# What stops a phosphorus emitter from gettering all the gold?

**Question**

I have a slab of silicon, thickness $W$, that will carry my devices. It contains dissolved gold at a uniform concentration $C_0$. On one face I deposit a thin, gold-free silicon layer and diffuse phosphorus through it, so that it becomes an emitter of thickness $d$. Suppose that at the anneal temperature the emitter holds $k$ times as much gold per unit volume as the device region once the two are in equilibrium.

I first thought that a long enough anneal would drain the device region completely. A colleague says there is a floor, set by $k$, $d$ and $W$. Where does the floor come from, what is its value, and can I get below it by waiting longer? My emitter is also not uniformly doped, so which $k$ should I use?

---

**Answer**

Your colleague is right. The floor is

$$C_f=\frac{C_0}{1+k\,d/W},$$

and for a graded emitter $k$ is the average over the emitter thickness. The floor follows from two statements: gold has the same chemical potential everywhere at equilibrium, and the number of gold atoms is conserved.

## Premises

1. The temperature $T$ is constant and uniform during the anneal. I write $\theta=k_BT$, with $k_B$ the Boltzmann constant, to keep it apart from the segregation coefficient $k$.
2. Gold can move within and between the two regions, and none crosses the outer faces.
3. All gold is dissolved. There are no precipitates.
4. Gold occupies sites of density $N(x)$, at most one atom per site. Placing an atom on a site at depth $x$ costs a free energy $g(x)$, which depends on the local phosphorus doping but not on the gold concentration.
5. Gold is dilute: $C\ll N$ everywhere.
6. The phosphorus profile and the thicknesses $W$ and $d$ stay fixed. $W$ does not include the emitter.
7. At the start the device region has $C=C_0$ and the emitter has $C=0$.

## Step 1: free energy and chemical potential

Take a small volume with $M$ sites and $n$ gold atoms, both large numbers. The atoms can be arranged in $\binom{M}{n}$ ways. Stirling's formula gives

$$\ln\binom{M}{n}\simeq -n\ln\frac nM-(M-n)\ln\left(1-\frac nM\right).$$

The free energy is $ng-\theta\ln\binom Mn$. Dividing by the volume, with $C$ and $N$ the densities of atoms and sites, gives

$$f=gC+\theta\left[C\ln\frac CN+(N-C)\ln\left(1-\frac CN\right)\right].$$

For $C\ll N$ the last term in the bracket becomes $-C$ to first order in $C/N$. Hence

$$f(C)=gC+\theta C\left(\ln\frac CN-1\right).$$

The chemical potential is the derivative with respect to $C$. The $-1$ cancels against the derivative of the logarithm, so

$$\mu=\frac{\partial f}{\partial C}=g+\theta\ln\frac CN .$$

## Step 2: equilibrium means equal chemical potential

Consider a profile $C^*(x)$ whose chemical potential has the same value $\mu^*$ at every depth:

$$C^*(x)=N(x)\,e^{(\mu^*-g(x))/\theta}.$$

Its total content rises continuously from zero to infinity as $\mu^*$ runs over the real numbers. Exactly one $\mu^*$ therefore matches the given amount of gold. The dilute premise applies to the resulting profile.

Now compare it with any other profile $C(x)$ that has the same total. At each depth, inserting $f$ and collecting terms gives

$$f(C)-f(C^*)-\mu^*(C-C^*)=\theta\left[C\ln\frac{C}{C^*}-C+C^*\right].$$

With $s=C/C^*$ the bracket is $C^*\varphi(s)$, where $\varphi(s)=s\ln s-s+1$. Its derivative is $\ln s$, negative for $s<1$ and positive for $s>1$. So $\varphi$ has its minimum at $s=1$, where it equals zero, and the right-hand side is never negative.

Integrate over the whole stack. Because $\mu^*$ is constant and both profiles contain the same amount of gold,

$$\int\mu^*(C-C^*)\,dx=\mu^*\int(C-C^*)\,dx=0 .$$

What remains is

$$\int f(C)\,dx\;\ge\;\int f(C^*)\,dx ,$$

with equality when $C=C^*$ throughout. The profile with uniform chemical potential is thus the one minimum of the free energy, which makes it the equilibrium state at fixed temperature and volume.

## Step 3: the segregation coefficient

Let the device region have constant values $g_d,N_d$. For the moment let the emitter be uniform too, with $g_e,N_e$. Equal $\mu$ within a region of constant $g$ and $N$ means equal $C$, so each region ends up with a uniform concentration. Call these $C_f$ in the device region and $C_e$ in the emitter. Equality across the interface reads

$$g_d+\theta\ln\frac{C_f}{N_d}=g_e+\theta\ln\frac{C_e}{N_e}.$$

Solving for the ratio gives

$$k\equiv\frac{C_e}{C_f}=\frac{N_e}{N_d}\,\exp\left(\frac{g_d-g_e}{k_BT}\right).$$

The right-hand side contains no concentration. That is why $k$ can be treated as a constant while gold is redistributed.

The same formula shows what temperature does. Write $g_d-g_e=\Delta h-T\Delta s$ and take $\Delta h$, $\Delta s$ and the site densities as independent of temperature. Then

$$\frac{d\ln k}{dT}=-\frac{\Delta h}{k_BT^2}.$$

For $\Delta h>0$, a lower anneal temperature gives a larger $k$.

## Step 4: count the gold

Per unit area, the stack starts with $C_0W$ atoms, all in the device region. At equilibrium the device region holds $C_fW$ and the emitter holds $C_ed=kC_fd$. Conservation requires

$$C_0W=C_fW+kC_fd=C_f\,(W+kd).$$

Dividing by $W+kd$, and then numerator and denominator by $W$, gives

$$\boxed{\,C_f=\frac{C_0}{1+k\,d/W}\,}$$

The share of the gold that ends up in the emitter is

$$\eta=\frac{kC_fd}{C_0W}=\frac{kd/W}{1+kd/W}.$$

Three consequences answer the first part of your question:

- For finite $k$ and $d$, $C_f$ is greater than zero. The device region cannot be drained completely in one equilibration.
- The product $kd$ acts as an equivalent thickness of device material. When $kd=W$, the gold is shared equally and $C_f=C_0/2$.
- To reach a target $C_t<C_0$ at equilibrium, you need $k\,d=W\,(C_0/C_t-1)$.

## Step 5: waiting longer does not beat the floor

For this step, add the premise that each region is internally uniform at all times, so that the transfer between them is the slow process. The state is then described by one number, the device concentration $C_d$. Conservation fixes the other:

$$C_e=(C_0-C_d)\frac Wd .$$

Let $\mathcal F(C_d)$ be the free energy per unit area, $Wf_d(C_d)+d\,f_e(C_e)$. Since $dC_e/dC_d=-W/d$,

$$\frac{d\mathcal F}{dC_d}=W(\mu_d-\mu_e)=W\theta\ln\frac{kC_d}{C_e}.$$

If $C_d>C_f$, the emitter holds less than its equilibrium amount, so $C_e<kC_f<kC_d$ and the derivative is positive. If $C_d<C_f$, both inequalities reverse and the derivative is negative. The function $\mathcal F$ therefore falls towards $C_f$ from either side.

At constant temperature and volume, the second law forbids an increase of $\mathcal F$ in a closed stack. The anneal starts at $C_d=C_0>C_f$. From there $C_d$ cannot rise, because $\mathcal F$ would rise. It cannot pass below $C_f$ either: it would first have to reach $C_f$, and every further step down would raise $\mathcal F$. No rate law was needed. More time brings $C_d$ closer to $C_f$ or leaves it where it is, but does not take it below.

What does get below this floor is a fresh emitter. Suppose you remove exactly the emitter after equilibration, replace it with another clean one of the same $k$ and $d$, and anneal again. Each round divides the concentration by the same factor, so after $n$ rounds

$$C_n=\frac{C_0}{(1+kd/W)^n}.$$

Even at fixed total emitter thickness, splitting helps. With $y=kd/W$ and $n$ layers of thickness $d/n$, the divisor is $(1+y/n)^n$. Its binomial expansion begins with $1+y$ and continues with positive terms for $n\ge2$, so it exceeds the single-layer divisor. For $n\to\infty$ it tends to $e^{y}$.

## Step 6: does the emitter really start clean?

The boxed formula uses premise 7, which your deposited layer satisfies. If phosphorus is instead diffused into the contaminated slab itself, the emitter begins with gold in it. For an initial emitter concentration $C_i$, the count in Step 4 becomes

$$C_0W+C_id=C_f(W+kd)\quad\Rightarrow\quad C_f=\frac{C_0W+C_id}{W+kd}.$$

For $C_i=C_0$ this is

$$C_f=C_0\,\frac{1+d/W}{1+kd/W},$$

where $W$ is again the thickness left outside the emitter. This is larger than the clean-layer result by the factor $1+d/W$. It lies below $C_0$ if and only if $k>1$. A clean layer lowers the concentration for any $k>0$, since at $k=1$ it still dilutes the gold over a thicker stack.

## Step 7: which $k$ for a graded emitter?

Let $z$ run from the outer surface of the emitter, $z=0$, to its boundary with the device region, $z=d$. Step 2 already allowed $g$ and $N$ to vary with depth. Equating the chemical potential at $z$ with that of the device region gives

$$C_e(z)=k(z)\,C_f,\qquad k(z)=\frac{N_e(z)}{N_d}\exp\left(\frac{g_d-g_e(z)}{k_BT}\right).$$

The emitter content is now an integral, and conservation reads

$$C_0W=C_f\left[W+\int_0^d k(z)\,dz\right].$$

This has the form of Step 4 with $k$ replaced by the thickness average

$$\bar k=\frac1d\int_0^d k(z)\,dz .$$

So use $\bar k$, not the value at the surface.

## Numerical illustration

Take a model of your stack with $W=$ 200 µm, $d=$ 0.5 µm and an initial gold concentration of 10¹³ cm$^{-3}$, annealed at 1100 K. The segregation data are assumed, so the results belong to the model and not to a particular wafer. The assumed profile falls from a surface value $k_s$ to 1 at the device boundary:

$$k(z)=1+(k_s-1)\left(1-\frac zd\right)^2,$$

with an assumed $k_s=$ 10⁴. With equal site densities in both regions, Step 3 translates this surface value into a free-energy difference $g_d-g_e(0)=k_BT\ln k_s=$ 0.873 eV.

**Average.** The integral of $(1-z/d)^2$ from 0 to $d$ is $d/3$, so

$$\bar k=1+\frac{k_s-1}{3}=\frac{k_s+2}{3},$$

which is 3334. The gettering strength $\bar k\,d/W$ is then 8.34.

**Result.**

| Quantity | Value |
|---|---|
| Final device concentration $C_f$ | 1.07 × 10¹² cm$^{-3}$ |
| Reduction factor $C_0/C_f$ | 9.34 |
| Share of gold in the emitter $\eta$ | 89.3 % |
| Mean gold concentration in the emitter $\bar kC_f$ | 3.57 × 10¹⁵ cm$^{-3}$ |
| Gold concentration at the emitter surface $k_sC_f$ | 1.07 × 10¹⁶ cm$^{-3}$ |

**Dilution check.** For an assumed site density of 5 × 10²² cm$^{-3}$ in both regions, the occupied fraction at the emitter surface, where $k(z)$ is largest, is 2.14 × 10⁻⁷. This is consistent with $C\ll N$.

How far does a thicker emitter lower the floor? The plot shows $C_f$ against $d$ for $W=$ 200 µm, $C_0=$ 10¹³ cm$^{-3}$ and $k_s=$ 10⁴, with the profile $k(z)$ stretched along with $d$, and compares the correct average $\bar k$ with the surface value $k_s$ used in its place. With $\bar k$, the floor stays close to $C_0$ while $\bar k\,d\ll W$ and falls nearly as $1/d$ once $\bar k\,d\gg W$, whereas $k_s$ puts it too low at every thickness shown.

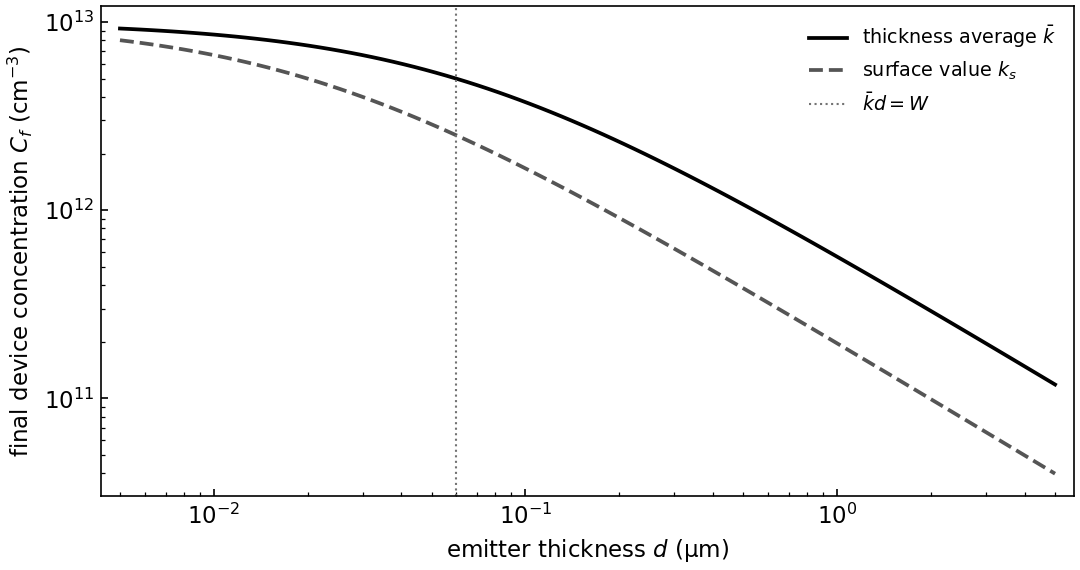

**The two choices that matter in your question.** Inserting the surface value $k_s$ in place of $\bar k$ would give 3.85 × 10¹¹ cm$^{-3}$, which is too low for this emitter. Starting with gold at $C_0$ in the emitter as well would raise the correct floor by 0.25 %.

For the clean, graded emitter of this model, the floor is therefore 1.07 × 10¹² cm$^{-3}$.